# Thermal resistances of a chiplet processor from its mapping-independent safe powers

## Problem

A processor consists of two identical chiplets on an organic substrate, with four identical cores in each. Inactive cores dissipate no power, and there is no other heat source. All temperatures are steady and are counted as rises above the coolant temperature. The rise of core $i$ is

$$\theta_i=\sum_{j=1}^{8}R_{ij}P_j ,\qquad R_{ij}\ge 0 ,$$

where $P_j$ is the power of core $j$ and $R$ does not depend on temperature. By the premises of the model, $R$ has three distinct parameters:

- $R_{ii}=a>0$ for a core's own power;
- $R_{ij}=b$ for two different cores in the same chiplet;
- $R_{ij}=c$ for two cores in different chiplets.

Further, $a\ge b$ and $a\ge c$. The order of $b$ and $c$ is not given.

For each listed $m$, every choice of $m$ active cores was run at equal power per core. The table gives $P_m$, the greatest power per core at which no core exceeded the allowed rise $U$ for any choice. The data are made for this exercise and rounded to two decimals.

| Active cores $m$ | $P_m$ (W per core) |
|---|---|
| 1 | 20.72 |
| 2 | 17.11 |
| 4 | 12.63 |
| 6 | 11.55 |
| 8 | 10.73 |

Each power has an independent standard uncertainty $\sigma_P=$ 0.05 W, rounding included. The allowed rise is $U=$ 60 K, with a standard uncertainty $\sigma_U=$ 0.5 K. The error in $U$ is shared by all five runs and is independent of the power errors.

1. Derive the safe power for a general nonnegative $R$, and apply it to this processor. (5 marks)
2. Infer $a$, $b$ and $c$ from $m=1,4,8$, and use $m=2,6$ to test the inference. A candidate is rejected if a prediction misses its datum by more than three combined standard uncertainties. (7 marks)
3. Derive the uncertainties and covariances of the parameters. (5 marks)
4. Four cores are to run, two in each chiplet. Find the greatest equal power per core for the same $U$, with its uncertainty. (3 marks)

## Solution

### 1. Safe power for every mapping

Let $A$ be a set of $m$ active cores, each at power $p$. The rise of core $i$ is $p\sum_{j\in A}R_{ij}$. For a fixed row $i$, this sum is greatest when $A$ holds the columns of the $m$ largest entries. Define

$$S_m=\max_i\left(\text{sum of the } m \text{ largest entries in row } i\right).$$

The greatest rise over all cores and all choices of $A$ is therefore $pS_m$. If $pS_m\le U$, every choice is safe. If $pS_m>U$, the row and columns that attain $S_m$ give an unsafe choice. Since $S_m\ge a>0$,

$$\boxed{P_m=\frac{U}{S_m}}$$

The maximum runs over all cores, active or not.

In this processor every row contains one $a$, three entries $b$ and four entries $c$. All rows thus give the same sum, and $a$ comes first in the ordering. Two cases remain.

**Case I, $b\ge c$:**

$$S_m=\begin{cases}a+(m-1)b, & 1\le m\le 4\\ a+3b+(m-4)c, & 4\le m\le 8\end{cases}$$

**Case II, $c\ge b$:**

$$S_m=\begin{cases}a+(m-1)c, & 1\le m\le 5\\ a+4c+(m-5)b, & 5\le m\le 8\end{cases}$$

In case I the worst choice fills one chiplet first. In case II it takes one core and then fills the other chiplet.

### 2. Inversion and choice of case

The data enter through $S_m=U/P_m$:

- $S_1=$ 2.8958 K/W
- $S_4=$ 4.7506 K/W
- $S_8=$ 5.5918 K/W

**Case I.** The equations $S_1=a$, $S_4=a+3b$ and $S_8=a+3b+4c$ give

$$a=S_1,\qquad b=\frac{S_4-S_1}{3},\qquad c=\frac{S_8-S_4}{4}.$$

**Case II.** Now $S_4=a+3c$, while $S_1$ and $S_8$ keep their forms. Hence

$$a=S_1,\qquad c=\frac{S_4-S_1}{3},\qquad b=\frac{S_1-4S_4+3S_8}{9}.$$

| Candidate | $a$ (K/W) | $b$ (K/W) | $c$ (K/W) |
|---|---|---|---|
| I | 2.8958 | 0.6183 | 0.2103 |
| II | 2.8958 | 0.0743 | 0.6183 |

Each candidate is nonnegative, obeys the order of its own case and has $a$ as its largest entry. Both reproduce the three data used. These three data therefore do not identify the parameters.

**The datum at $m=2$.** In both cases $S_2=S_1+(S_4-S_1)/3$, so

$$\frac1{P_2}=\frac{2}{3P_1}+\frac{1}{3P_4}.$$

The prediction is 17.074 W. To first order, its standard uncertainty is

$$u(P_2)=P_2^2\,\sigma_P\sqrt{\left(\frac{2}{3P_1^2}\right)^2+\left(\frac{1}{3P_4^2}\right)^2},$$

which equals 0.038 W. The combined uncertainty of prediction and datum is the root of the sum of their squares. The datum lies 0.57 combined standard uncertainties from the prediction. It passes the test, but it cannot separate the cases.

**The datum at $m=6$.** The two cases predict

$$S_6^{\rm I}=\frac{S_4+S_8}{2},\qquad S_6^{\rm II}=\frac{-2S_1+8S_4+3S_8}{9}.$$

With $b$ and $c$ taken from candidate I, their difference is

$$S_6^{\rm II}-S_6^{\rm I}=\frac{2}{3}(b-c).$$

This datum therefore carries the missing information when $b\ne c$. Division by $U$ turns the two expressions into relations between reciprocal powers, in which $U$ no longer appears. If $1/P_6=\sum_k w_k/P_k$, first-order propagation gives

$$u(P_6)=P_6^2\,\sigma_P\sqrt{\sum_k\frac{w_k^2}{P_k^4}} .$$

The weights for $k=1,4,8$ are $(0,\tfrac12,\tfrac12)$ in case I and $(-\tfrac29,\tfrac89,\tfrac13)$ in case II.

| Candidate | Predicted $P_6$ (W) | $u(P_6)$ (W) | Distance from datum in combined standard uncertainties |
|---|---|---|---|
| I | 11.603 | 0.036 | 0.86 |
| II | 11.023 | 0.038 | 8.4 |

Candidate II is rejected and candidate I is retained. Under the stated criterion, the coupling within a chiplet is the larger one.

Candidates I and II are compared with the five data through $S_m=U/P_m$, drawn against $m$ at $U=$ 60 K with the parameters inferred above; only integer $m$ has a meaning, and the lines between guide the eye. The candidates coincide up to $m=4$ and meet again at $m=8$. At $m=6$ the datum lies close to candidate I and clearly below candidate II.

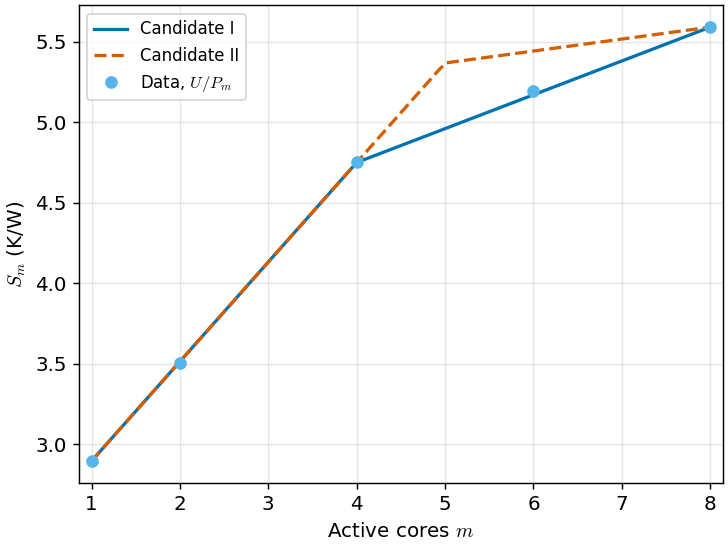

### 3. Uncertainties of the parameters

From $S_m=U/P_m$,

$$\mathrm dS_m=\frac{\mathrm dU}{P_m}-\frac{U}{P_m^2}\,\mathrm dP_m .$$

Let $s_m=U\sigma_P/P_m^2$ be the part of the uncertainty of $S_m$ that comes from its power reading. These parts are independent. The linear formulas of case I then give the variances

$$V_{aa}=s_1^2,\qquad V_{bb}=\frac{s_1^2+s_4^2}{9},\qquad V_{cc}=\frac{s_4^2+s_8^2}{16}$$

and the covariances

$$V_{ab}=-\frac{s_1^2}{3},\qquad V_{ac}=0,\qquad V_{bc}=-\frac{s_4^2}{12}.$$

The negative signs arise because $S_1$ enters $a$ and $b$ with opposite signs, as $S_4$ does in $b$ and $c$.

An error in $U$ multiplies all three parameters by the same factor. With $x,y\in\{a,b,c\}$, the full covariance is

$$C_{xy}=V_{xy}+xy\left(\frac{\sigma_U}{U}\right)^2 .$$

| Parameter | Value (K/W) | From powers (K/W) | From $U$ (K/W) | Total (K/W) |
|---|---|---|---|---|
| $a$ | 2.8958 | 0.0070 | 0.0241 | 0.0251 |
| $b$ | 0.6183 | 0.0067 | 0.0052 | 0.0084 |
| $c$ | 0.2103 | 0.0080 | 0.0018 | 0.0082 |

The uncertainty of $a$ comes mainly from $U$, and that of $c$ mainly from the powers. The correlation coefficients $C_{xy}/\sqrt{C_{xx}C_{yy}}$ are 0.51 for $a,b$, 0.20 for $a,c$ and -0.29 for $b,c$.

The linear step can be checked at fixed $U$. For a finite power error $\delta$ with $P_m+\delta>0$,

$$\frac{U}{P_m+\delta}-\frac{U}{P_m}=-\frac{U\delta}{P_m^2}+\frac{U\delta^2}{P_m^2(P_m+\delta)} .$$

The last term is $|\delta|/(P_m+\delta)$ times the size of the linear term. For $|\delta|=\sigma_P$, this ratio is greatest at $m=8$ with $\delta=-\sigma_P$, where it is 0.47 %.

### 4. Two active cores in each chiplet

At power $q$ per core, an active core has the rise $q(a+b+2c)$ and an inactive core has the rise $q(2b+2c)$. Since $a\ge b$, the active cores set the limit:

$$q=\frac{U}{a+b+2c}.$$

Inserting the inferred parameters gives

$$\frac1q=\frac{2}{3P_1}-\frac{1}{6P_4}+\frac{1}{2P_8}.$$

The allowed rise has cancelled, so its shared error does not affect $q$. The power errors give

$$u(q)=q^2\sigma_P\sqrt{\left(\frac{2}{3P_1^2}\right)^2+\left(\frac{1}{6P_4^2}\right)^2+\left(\frac{1}{2P_8^2}\right)^2}.$$

The result is $q=$ 15.25 W per core, with $u(q)=$ 0.05 W.

If $U$, $a$, $b$ and $c$ were wrongly treated as independent, with the total uncertainties from part 3, the result would be 0.18 W instead. The covariances and the shared error in $U$ must therefore be kept.

The value of $q$ exceeds $P_4=$ 12.63 W because $c<b$ makes $a+b+2c$ smaller than $a+3b$. The power $q$ is safe for the stated placement. It is not safe for every choice of four cores: with all four in one chiplet, the rise would be $qS_4=$ 72.4 K, which is above $U$.

**Final answer:**

- $a=$ 2.896 ± 0.025 K/W
- $b=$ 0.618 ± 0.008 K/W
- $c=$ 0.210 ± 0.008 K/W
- $q=$ 15.25 ± 0.05 W per core for two active cores in each chiplet

The intervals are standard uncertainties under the linear, steady, three-parameter model.